TEMPERATURE COEFFICIENT OF RESISTANCE FROM THE BLOCH-GRÜNEISEN LAW

Result

For a metal whose resistivity ρ follows the Bloch-Grüneisen law with Debye temperature Θ, at T ≥ Θ:

ρ ∝ T [1 − Θ²/(18T²) + O(Θ⁴/T⁴)]

β ≡ d(ln ρ)/dT = (1/T) [1 + Θ²/(9T²) + O(Θ⁴/T⁴)]

The remainder in β is bounded explicitly in step 5.

1. Premises and conventions

- T is the absolute temperature. Θ is defined by k_B Θ = ħω_D, where ω_D is the Debye cutoff frequency.
- The metal is isotropic and degenerate. Its electrons scatter from phonons in thermal equilibrium, through normal processes. The phonons have a Debye spectrum, and the squared coupling is proportional to the phonon wavevector.
- Under these conditions the Bloch-Grüneisen law is taken as the starting point:

ρ(T) = C (T/Θ)⁵ ∫₀^(Θ/T) x⁵ / [(eˣ − 1)(1 − e⁻ˣ)] dx

- C and Θ do not depend on T. Residual resistivity is zero until step 7.
- The conductor has fixed length ℓ and cross-section A. Then R = ρℓ/A gives d(ln R)/dT = d(ln ρ)/dT, so β is also the temperature coefficient of resistance.
- β is the local coefficient: the slope at T is divided by the resistance at the same T, not by that at a reference temperature.

2. Reduced form of the law

Put u = Θ/T and

D(x) = (eˣ − 1)(1 − e⁻ˣ) = 2 cosh x − 2 = 4 sinh²(x/2)

g(x) = x²/D(x)

The integrand is x³ g(x). Substitute x = ut, with t running from 0 to 1:

∫₀ᵘ x³ g(x) dx = u⁴ ∫₀¹ t³ g(ut) dt

Define

P(u) = 4 ∫₀¹ t³ g(ut) dt

Since (T/Θ)⁵ = u⁻⁵, the law becomes

ρ = C P(u)/(4u) = (C/4)(T/Θ) P(Θ/T)

The weight 4t³ integrates to 1, so P is a weighted mean of g.

Meaning of g: with the Bose occupation n = 1/(eˣ − 1), the heat capacity of one mode of frequency ω = x k_B T/ħ is

k_B x² eˣ/(eˣ − 1)² = k_B g(x)

Thus ρ/T is proportional to a weighted mean of the mode heat capacities.

3. Bounds on g

The cosh series gives

D(x) = x² + x⁴/12 + (positive terms), x > 0

Upper bound. From D ≥ x²(1 + x²/12), with y = x²/12,

g ≤ 1/(1 + y) ≤ 1 − y + y²

The last step holds because (1 + y)(1 − y + y²) = 1 + y³ ≥ 1.

Lower bound. Expand D(x)(1 − x²/12) in powers of x. The coefficient of x² is 1. For k ≥ 2 the coefficient of x²ᵏ is

[2/(2k)!] [1 − 2k(2k − 1)/12]

It vanishes at k = 2 and is negative for k ≥ 3. Hence D(x)(1 − x²/12) ≤ x². Division by D > 0 gives g ≥ 1 − x²/12.

Together, for every x > 0:

1 − x²/12 ≤ g(x) ≤ 1 − x²/12 + x⁴/144

The first form of the upper bound also gives g ≤ 1.

4. Resistivity at T ≥ Θ

Insert the bounds into P. The required moments are

4 ∫₀¹ t⁵ dt = 2/3 and 4 ∫₀¹ t⁷ dt = 1/2

Therefore

1 − u²/18 ≤ P(u) ≤ 1 − u²/18 + u⁴/288

With ρ = (C/4)(T/Θ)P this is

ρ = (C/4)(T/Θ) [1 − Θ²/(18T²) + O(Θ⁴/T⁴)]

The leading term is linear in T. The first correction lowers ρ by an amount proportional to 1/T.

5. Logarithmic derivative

Let η = d(ln ρ)/d(ln T) = Tβ. A bound on a function does not by itself bound its derivative, so η is first found from the full law.

Write J(u) = ∫₀ᵘ x³ g(x) dx = u⁴P(u)/4. Then

ln ρ = ln C − 5 ln u + ln J(u)

At fixed Θ, d(ln T) = −d(ln u). The fundamental theorem of calculus gives J′(u) = u³ g(u). Hence

η = 5 − uJ′(u)/J(u) = 5 − 4g(u)/P(u)

Rearranged:

η − 1 = 4[P(u) − g(u)]/P(u)

Subtract u²/9:

η − 1 − u²/9 = N/P, with N = 4(P − g) − Pu²/9

Upper estimate of N. Use the upper bound on P and the lower bound on g in the first term, and the lower bound on P in the second:

N ≤ (u²/9 + u⁴/72) − (u²/9 − u⁴/162) = u⁴(1/72 + 1/162)

Lower estimate of N. Use the lower bound on P and the upper bound on g in the first term, and P ≤ 1 in the second:

N ≥ (u²/9 − u⁴/36) − u²/9 = −u⁴/36

Since 1/72 + 1/162 < 1/36, it follows that |N| ≤ u⁴/36. For u ≤ 1, P ≥ 17/18. Thus

|η − 1 − u²/9| ≤ u⁴/34, T ≥ Θ

Division by T gives the result:

β = (1/T)[1 + Θ²/(9T²)] + r, |r| ≤ Θ⁴/(34T⁵)

Check by direct differentiation of the truncated resistivity:

ln ρ = constant + ln T + ln(1 − Θ²/(18T²))

d(ln ρ)/dT = 1/T + [Θ²/(9T³)]/[1 − Θ²/(18T²)]

To order Θ²/T² inside the bracket, the last denominator is 1. The same coefficient 1/9 appears: the factor 2 from differentiating T⁻² turns 1/18 into 1/9.

6. Sign of the correction

D(x)/x² is a series in x² with positive coefficients, so it increases with x and g decreases. For 0 < t < 1 this gives g(ut) > g(u). Their weighted mean therefore satisfies P(u) > g(u), and

η > 1, that is, β > 1/T

This inequality holds at every finite T > 0 under the premises. On heating, the mode heat capacities rise towards k_B, so ρ/T rises as well.

T/Θ is varied in the plot of η = Tβ, which compares the full law at zero residual resistivity with the two-term result and the linear law, η = 1. The full curve stays above 1 and approaches it on heating. The two-term result follows it closely for T ≥ Θ but rises well above it at the low-temperature end.

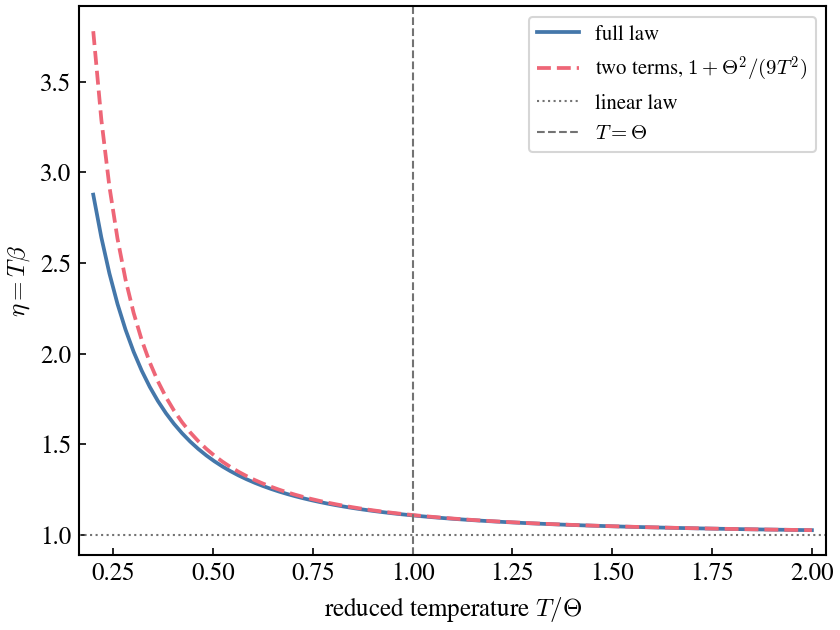

Geometrically, the tangent to ρ(T) at temperature T reaches zero resistivity at

T_z = T − 1/β = T(1 − 1/η)

To leading order T_z = Θ²/(9T), a positive temperature.

7. Constant residual resistivity

Now add a temperature-independent ρ₀ to the phonon part ρ. The slope is unchanged, while the resistivity in the denominator becomes ρ₀ + ρ:

β_total = (dρ/dT)/(ρ₀ + ρ) = β ρ/(ρ₀ + ρ)

For ρ₀ > 0 the coefficient is smaller than β. The illustration below uses ρ₀ = 0.

8. Illustration: platinum sensor at 400 K

Input: Θ = 240 K for platinum (compiled value, Wikipedia). It is assumed that this Debye temperature serves as the Θ of the transport law and that the sensor meets the premises of step 1. The coefficients below are therefore those of the model.

Θ/T = 0.600, so T ≥ Θ is satisfied.

Correction: Θ²/(9T²) = 0.0400

Linear law alone: 1/T = 0.002500 K⁻¹

With the correction: β = 0.002600 K⁻¹

Numerical integration of the full law, with η = 5 − 4g/P, gives β = 0.0025993 K⁻¹. The two-term result lies above it by 0.027 percent. In η the difference is 2.8 × 10⁻⁴, within the bound u⁴/34 = 0.0038.

For a given resistance rise of 0.1 percent, the temperature rise to first order is

ΔT = (ΔR/R)/β = 0.385 K